Dear colleague,

Suppose each Si–D bond broken at the interface of a D₂-annealed oxide releases one D⁺ ion and leaves one trap. If the oxide field sweeps the ions away faster than they diffuse, the trap density N per unit area follows

N = √(2 k_f N₀ μE t / k_r).

I derive this law below, together with the regimes that border it.

PREMISES

Let x run from the interface into the oxide, with E > 0 pointing towards the gate. N₀ is the initial density of Si–D bonds, P(x,t) the volume density of ions, and P₀ its value at x = 0. At t = 0 there are neither traps nor free ions. The ion flux is vP − D ∂P/∂x, with v = μE. The balance at the interface is

dN/dt = k_f (N₀ − N) − k_r N P₀.

The rate k_f contains the hole density, which is held fixed. I also hold k_f and k_r fixed when E is varied. The field is uniform, and at first the oxide is a half-space.

When N ≪ N₀ and the net rate is small against the forward and reverse rates, the balance reduces to N P₀ = K, with K = k_f N₀/k_r. Pure drift gives dN/dt = vP₀ = vK/N. Hence d(N²)/dt = 2Kv, and the law above follows from N(0) = 0.

DIMENSIONAL ANALYSIS

In this local equilibrium N depends on K, v, D and t. Multiplying N and P by a factor λ, and K by λ², leaves the equations intact, so N is proportional to √K. Lengths and times then leave one free variable:

N = √(KD/v) F(θ), θ = v²t/D.

To find F, take the Laplace transform of the transport equation. The solution that decays with x gives the total ion content as P̂₀(s) [v + √(v² + 4Ds)]/(2s). Inverting this and inserting P₀ = K/N yields

F(θ) = ∫₀^θ g(θ − θ′)/F(θ′) dθ′,
g(u) = ½[1 + erf(√u/2)] + exp(−u/4)/√(πu).

SHORT AND LONG TIMES

For θ ≪ 1, g(u) = 1/√(πu) + ½ + …. The first term admits a solution F ∝ θ^(1/4), and the integral fixes its prefactor:

F² = γ√θ, γ = Γ(3/4)/Γ(5/4) = 1.35.

Thus N = √(γK) (Dt)^(1/4), without E. Now insert F = √γ θ^(1/4) (1 + b√θ) and collect terms in θ^(3/4):

b = (2/3)/[Γ(3/4)/Γ(5/4) + Γ(5/4)/Γ(7/4)] = 0.285.

A weak field therefore raises N by the relative amount bμE√(t/D).

For θ ≫ 1, g tends to 1, and the area under g − 1 is 1. Since 1/F changes slowly over the memory of g − 1,

dF/dθ = 1/F + d(1/F)/dθ + ….

Multiplication by F and integration give

F² = 2θ − ln θ + C + …,

where the number C carries the early history. The leading term is the drift law. The logarithm lowers N by the relative amount ln θ/(4θ), and C adds C/(4θ). The logarithm is negative because P₀ falls with time: ions released earlier, at higher density, lie further out, so diffusion carries ions back towards the interface.

The two leading laws cross where γ√θ = 2θ, which gives

t× = (γ²/4) D/(μE)² = 0.457 D/(μE)².

Drift thus takes over after a time of order D/(μE)². At fixed t, the same condition puts the crossover field at E× = (γ/2)√(D/t)/μ.

FINITE REACTION RATES

Before recapture matters, N = rt with r = k_f N₀. A constant release rate into a diffusive half-space gives P₀ = 2r√(t/(πD)). Inserting this into the balance gives the first corrections:

N = rt [1 − k_f t/2 − (4k_r r/(5√(πD))) t^(3/2) + …].

The line rt meets the diffusion law at

t_r = (γβ)^(2/3) D/v², β = v³/(D k_r r).

A diffusion interval exists if t_r < t×, that is, if β < γ²/8. For larger β the line rt passes directly to the drift law at t = 2v/(k_r r). At β = γ²/8 all three lines meet in one point.

With D = 0 the whole passage from release to exhaustion can be integrated. Put n = N/N₀, κ = k_r N₀/v and τ = k_f t. Then P₀ = (dN/dt)/v turns the balance into dn/dτ = (1 − n)/(1 + κn), so

τ = −(1 + κ) ln(1 − n) − κn.

The limits are:

• κ → 0: n = 1 − exp(−τ), with no recapture.
• κ ≫ 1 and 1/κ ≪ n ≪ 1: n = s − s²/3 − 1/κ + …, with s = √(2τ/κ). The first term is the drift law, the second the loss of intact bonds, and the third the finite reaction rate.
• τ ≫ 1 + κ: 1 − n = exp[−(τ + κ)/(1 + κ)], up to a factor that tends to 1.

Extrapolated to n = 1, the drift law gives the exhaustion time t_s = k_r N₀/(2k_f v).

OXIDE THICKNESS

Let the gate at x = L absorb every ion that reaches it. N still counts all the traps, including those whose ions have left. At long times P₀ changes slowly and the flux J is nearly uniform. Multiplying the flux equation by exp(−vx/D) and integrating from 0 to L gives

J = vP₀/(1 − e^(−p)), p = vL/D,

and therefore, to leading order in time,

N² = 2Kvt/(1 − e^(−p)).

For p ≫ 1 the gate changes N by the relative amount e^(−p)/2, and the drift law survives the arrival of the ions at the gate. For p ≪ 1,

N² = (2KDt/L)(1 + p/2 + …).

This is also a square root of time, but its leading term has no field in it. An exponent of 1/2 therefore does not by itself prove drift. In this model the test is to vary E and L at fixed K: drift gives N ∝ √E independent of L, and thin-film diffusion gives N ∝ 1/√L independent of E.

MOBILITY, FIELD AND ISOTOPE

For dilute ions in a weak field the Einstein relation D = μk_BT/q holds. Then N ∝ μ^(1/4) in the diffusion regime and N ∝ μ^(1/2) in the drift regime, while t× ∝ 1/(μE²). The crossover length D/v = k_BT/(qE) contains no mobility. The thickness parameter becomes p = qEL/(k_BT), so p = 1 when the voltage across the oxide is k_BT/q.

For strong fields, take hops of length a along x with rates ν exp(±u), where u = qEa/(2k_BT). The mean velocity and the diffusivity are

v = 2aν sinh u, D = a²ν cosh u.

For u ≪ 1 this returns v = μE with μ = qa²ν/(k_BT), and the drift law gains the factor 1 + u²/12. For u ≫ 1, N² = 2Kaνt e^u, and N itself has the relative correction −e^(−2u)/2. The crossover length D/v = (a/2) coth u then tends to half a hop, so the continuum diffusion regime has no room left.

For the isotope, assume equal barriers and hop lengths and a harmonic attempt frequency proportional to m^(−1/2). At equal K, replacing H⁺ by D⁺ multiplies N by (m_H/m_D)^(1/4) = 0.841 in the drift regime and by (m_H/m_D)^(1/8) = 0.917 in the diffusion regime. A change in K contributes a further factor √(K_D/K_H) in both.

NUMBERS FOR A MODEL OXIDE

Take L = 100 nm, T = 400 K, E = 10⁵ V/cm and a stress time of 1000 s. The assumed parameters are:

μ = 3 × 10⁻¹³ cm²/(V s)
N₀ = 10¹² cm⁻²
k_f = 0.01 s⁻¹
k_r = 3 × 10⁻¹⁴ cm³/s
a = 0.3 nm
relative permittivity = 3.9

All the results below belong to this model:

Drift velocity v: 0.300 nm/s
Diffusivity D: 1.03 × 10⁻¹⁴ cm²/s
Crossover length D/v: 3.45 nm
End of the reaction-limited regime, t_r: 0.00594 s
Diffusion to drift, t×: 5.25 s
Transit time L/v: 333 s
Thickness parameter p: 29.0
Trap density from the drift law at 1000 s: 4.47 × 10⁹ cm⁻²

Here β = 8.70 × 10⁻⁶ lies below γ²/8 = 0.228, so release, diffusion and drift follow in that order. At the stress time θ = 87.0. The logarithm lowers N by 1.28 percent, apart from the C/(4θ) term. Loss of intact bonds lowers it by 0.149 percent, and the finite reaction rate by 0.0224 percent. The hopping correction raises it by 0.0158 percent.

The sequence of release, diffusion and drift appears when the leading laws for N are plotted against the stress time t, with E = 10⁵ V/cm, T = 400 K and the assumed parameters held fixed. The first curve follows rt up to its bend at t_r = 0.00594 s and the diffusion law beyond it. The drift law crosses this curve at t× = 5.25 s and takes over from there, with the steeper slope.

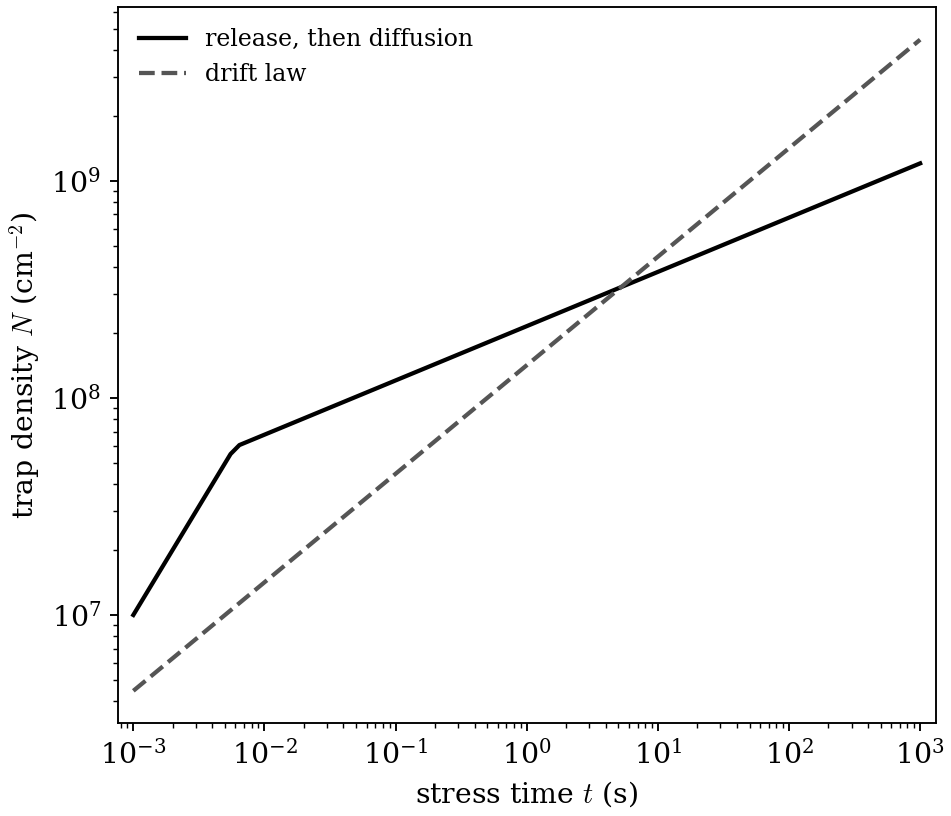

At the same stress time the crossover field is E× = 7250 V/cm. The diffusion length √(Dt) = 32.2 nm is then shorter than the oxide, so the half-space estimate is consistent. The thin-film limit needs times well beyond L²/D = 9670 s and fields well below k_BT/(qL) = 3450 V/cm.

The uniform-field premise leaves out the charge of the ions. By Gauss's law this charge spreads the field within the oxide by at most qN/ε, where ε is the permittivity. At the stress time this bound is 2.07 percent of E. The drift law brings the bound to one tenth of E at 2.32 × 10⁴ s, well before the formal exhaustion time t_s = 5.00 × 10⁷ s. Up to the first of these two times, the bound guarantees a field spread of no more than one tenth of E. Beyond it the bound alone no longer does, though the spread may still be smaller, because N also counts traps whose ions have left through the gate.